\section*{Solder robbing between two connected equal bumps}

Two circular pads of radius $a$ carry molten model Sn--Bi solder and are joined by a thin liquid bridge left by the paste. The premises are: each bump is a spherical cap pinned at its pad edge, the bumps do not touch, the surface tension $\gamma$ is constant, and gravity and the bridge's volume and surface energy are omitted. The total volume $V_1+V_2$ is fixed and $V$ denotes its half, so the model has one degree of freedom, the volume $V_1$ of bump 1.

\subsection*{Pressure and energy}

A cap of height $h$ has volume, free area and excess pressure
\begin{equation}
V(h)=\frac{\pi h(3a^2+h^2)}{6},\qquad A=\pi(a^2+h^2),\qquad p=\gamma\frac{dA}{dV}=\frac{4\gamma h}{a^2+h^2}.
\end{equation}
With $E=\gamma(A_1+A_2)$ and $dV_2=-dV_1$,
\begin{equation}
\frac{dE}{dV_1}=p_1-p_2=\frac{4\gamma(h_1-h_2)(a^2-h_1h_2)}{(a^2+h_1^2)(a^2+h_2^2)}.
\end{equation}
Solder flows through the bridge from high to low pressure, which lowers $E$.

\subsection*{All equilibria}

Equal pressures require $h_1=h_2$ or $h_1h_2=a^2$. In the second case put $h_1=at$ and $h_2=a/t$. The volumes then add up to
\begin{equation}
V_1+V_2=\frac{\pi a^3}{6}\left(t+\frac1t\right)^3 .
\end{equation}
Define the hemispherical volume $V_c=2\pi a^3/3$ and $q=(V/V_c)^{1/3}$. Then $t+1/t=2q$, and the larger root is
\begin{equation}
t=q+\sqrt{q^2-1}.
\end{equation}
An unequal equilibrium therefore exists only for $V>V_c$.

\subsection*{Stability}

Let bump 1 be the fuller one, $h_1>h_2$. The sign of $p_1-p_2$ is that of $a^2-h_1h_2$, which is positive when $h_2=0$.

\begin{itemize}
\item For $V\le V_c$ this factor has no zero at unequal heights, so it stays positive. The fuller bump has the higher pressure and returns solder: the equal split is stable.
\item For $V>V_c$ the equal bumps have $h>a$, so the factor is negative near the equal split. The fuller bump has the lower pressure and robs the other. Flow stops at $h_1h_2=a^2$, beyond which the factor is positive, so this unequal state is stable.
\end{itemize}

\subsection*{Numbers}

Take $a=50$ µm, which gives $V_c=2.62 \times 10^{5}$ µm$^3$. The equal height follows from the cubic for $V(h)$:
\begin{equation}
\frac{h}{a}=2\sinh\!\left[\frac{1}{3}\operatorname{arsinh}(2q^3)\right].
\end{equation}

\begin{center}
\begin{tabular}{cccc}
$V/V_c$ & equal $h$ (µm) & stable $h_1$ (µm) & stable $h_2$ (µm)\\ \hline
0.8 & 42.8 & 42.8 & 42.8\\
1.5 & 64.4 & 85.1 & 29.4
\end{tabular}
\end{center}

In the second row the winner ends with 83.6\% of the solder. For an assumed $\gamma=0.4$ J/m$^2$, robbing lowers the surface energy by 2.39 × 10⁻¹⁰ J.

\subsection*{Comparison with the general criterion}

For two equal connected reservoirs with pressure $p(V)$, the curvature of the energy at the equal split is twice $dp/dV$. A positive value means stability, a negative one instability. For the caps,
\begin{equation}
\frac{dp}{dV}=\frac{8\gamma(a^2-h^2)}{\pi(a^2+h^2)^3},
\end{equation}
which changes sign at $h=a$, that is, at $V=V_c$. The two criteria agree on both sides of the threshold. At $V=V_c$ the curvature vanishes and leaves the case open; the factored pressure difference settles it in favour of the equal split. Hence equal sharing is stable exactly when each bump holds at most $2\pi a^3/3$.

The share $V_1/(V_1+V_2)$ of bump 1 is varied at fixed total volume, and the surface energy relative to the equal split is plotted in units of $\gamma a^2$ for $V/V_c=0.8$, 1 and 1.5. Up to the threshold the only minimum is the equal split, and at $V=V_c$ it has become very flat. For $V/V_c=1.5$ the equal split is a local maximum between two minima, in each of which one bump holds 83.6\% of the solder.

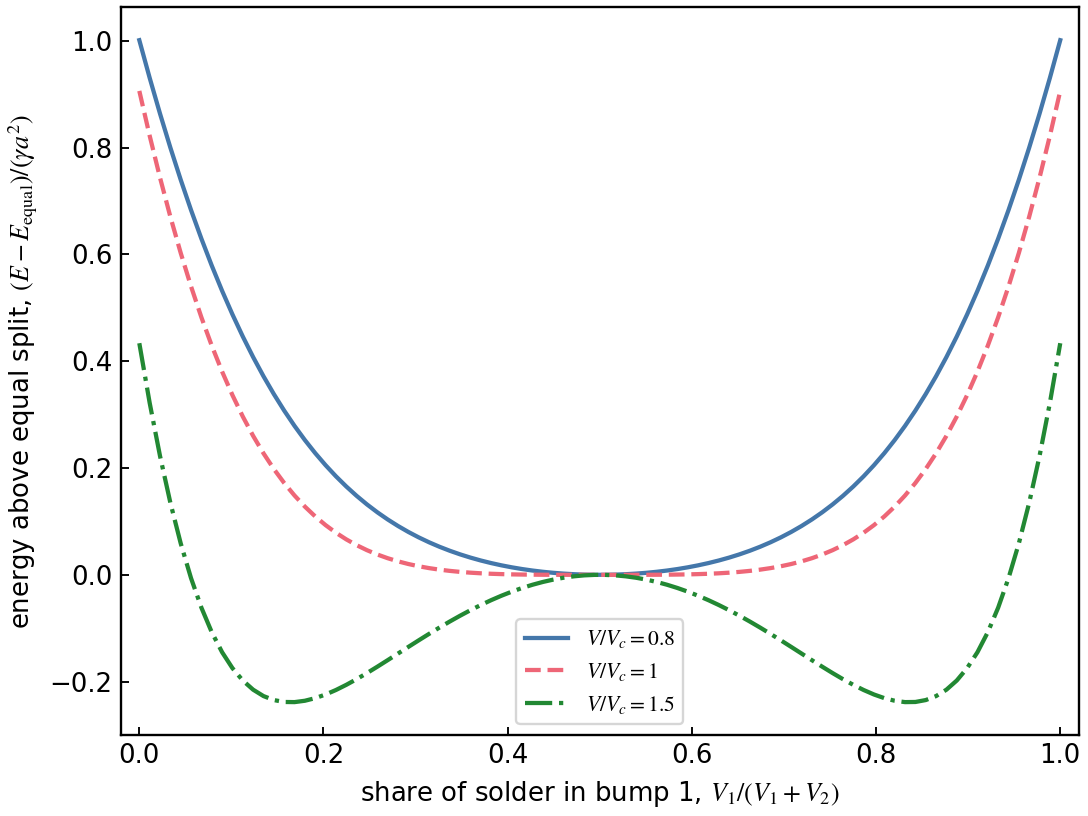

